## Question

I'm running the SCF loop for a model metal slab with $N=$ 120 electrons in $m=N/2$ doubly occupied bands and an orthonormal basis. Linear mixing takes a fraction $\alpha=$ 0.1 of the output density matrix. With exact diagonalisation I assume that each step shrinks the error $e=\|D-D_*\|_F$ by at least the factor $q=$ 0.9. I also assume a gap $d=$ 0.2 eV, a lower bound at every step on $\lambda_{m+1}-\theta_m$ (first empty eigenvalue minus highest occupied Ritz value).

1. If every diagonalisation stops at residual $\eta=\|R\|_F=$ 0.01 eV, where does the guaranteed error level off?
2. Which adaptive tolerance guarantees a factor $p=$ 0.95 per step, and how many steps then reduce $e$ by a factor 10⁻⁴?
3. What eigenvalue accuracy does this imply at a density residual $\rho=\|D_{\rm out}-D\|_F=$ 0.01?

## Answer

**Diagonalisation error.** Let $R=HX-X\Theta$, with $\Theta=X^\dagger HX$. Choose principal vectors $x_i=c_iv_i+s_iw_i$ of the Ritz space, where $c_i^2+s_i^2=1$, the $v_i$ span the exact occupied space and the $w_i$ lie in the empty one. Terms with $s_i=0$ drop out. Define $g_i=w_i^\dagger Hw_i-v_i^\dagger Hv_i$. Since $x_i^\dagger Hx_i\le\theta_m$ and $w_i^\dagger Hw_i\ge\lambda_{m+1}$,

$$c_i^2g_i=w_i^\dagger Hw_i-x_i^\dagger Hx_i\ge d .$$

The orthonormal vectors $y_i=c_iw_i-s_iv_i$ are orthogonal to the Ritz space, and $y_i^\dagger Hx_i=s_ic_ig_i$. Hence

$$\eta^2\ge\sum_i s_i^2c_i^2g_i^2 .$$

Using $c_i^2g_i^2\ge d^2$ and $c_i^2g_i^2\ge d\,g_i$ in turn gives

$$\|\tilde P-P\|_F=\Big(2\sum_i s_i^2\Big)^{1/2}\le\frac{\sqrt2\,\eta}{d},\qquad \sum_{i=1}^m(\theta_i-\lambda_i)=\sum_i s_i^2g_i\le\frac{\eta^2}{d}.$$

**1. Fixed tolerance.** With $D_{\rm out}=2\tilde P$ and mixing fraction $\alpha$,

$$e'\le qe+C\eta,\qquad C=\frac{2\sqrt2\,\alpha}{d}.$$

Here $C=$ 1.41 eV$^{-1}$. Iterating at fixed $\eta$ sums a geometric series, so the bound tends to $C\eta/(1-q)=$ **0.141**. Further steps cannot lower this guarantee.

**2. Adaptive tolerance.** If $\eta\le te$, then $e'\le(q+Ct)e$. The target factor requires

$$t=\frac{p-q}{C},$$

which is 0.0354 eV. The number of steps is the smallest integer $n$ for which $p^n$ does not exceed the requested reduction: **180**, against 88 from the same bound with exact diagonalisation.

The guaranteed error levels off at fixed tolerance, whereas the adaptive tolerance keeps it falling to the requested reduction, though more slowly than exact diagonalisation does. The curves show the bounds on $e$ against the step number $n$, all from an illustrative starting error $e=1$, with $q=$ 0.9, $\alpha=$ 0.1 and $d=$ 0.2 eV. The fixed tolerance is $\eta=$ 0.01 eV, and the adaptive one is set for $p=$ 0.95.

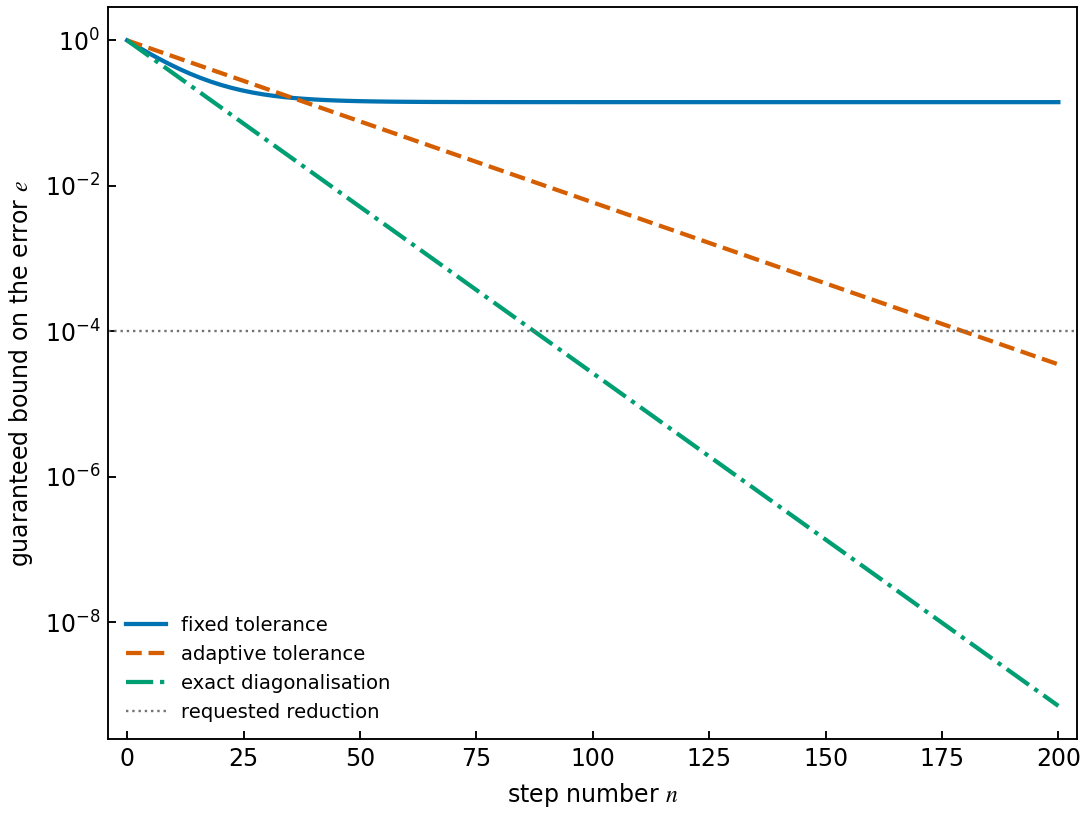

The error $e$ is unknown, but $\rho$ can be computed. The mixed step has length $\alpha\rho\le(1+q)e+C\eta$. Therefore stop the eigensolver when

$$\eta\le\tau\alpha\rho,\qquad \tau=\frac{t}{1+q+Ct}.$$

Inserting the step bound gives $\eta(1-\tau C)\le\tau(1+q)e$, which is $\eta\le te$. Here $\tau=$ 0.0181 eV. Update $\rho$ as the eigensolver iterates, because $D_{\rm out}$ changes with the Ritz vectors.

**3. Eigenvalue accuracy.** At the stated $\rho$, the residual tolerance is $\eta=$ 1.81 × 10⁻⁵ eV. Dividing the band-sum bound by $m=N/2$ gives the mean eigenvalue error

$$\bar\epsilon\le\frac{2\eta^2}{Nd}\le\frac{2\tau^2\alpha^2}{d}\,\frac{\rho^2}{N},$$

or **2.74 × 10⁻¹¹ eV**. At fixed $\tau$, $\alpha$ and $d$, this eigenvalue threshold scales as the squared density residual per electron.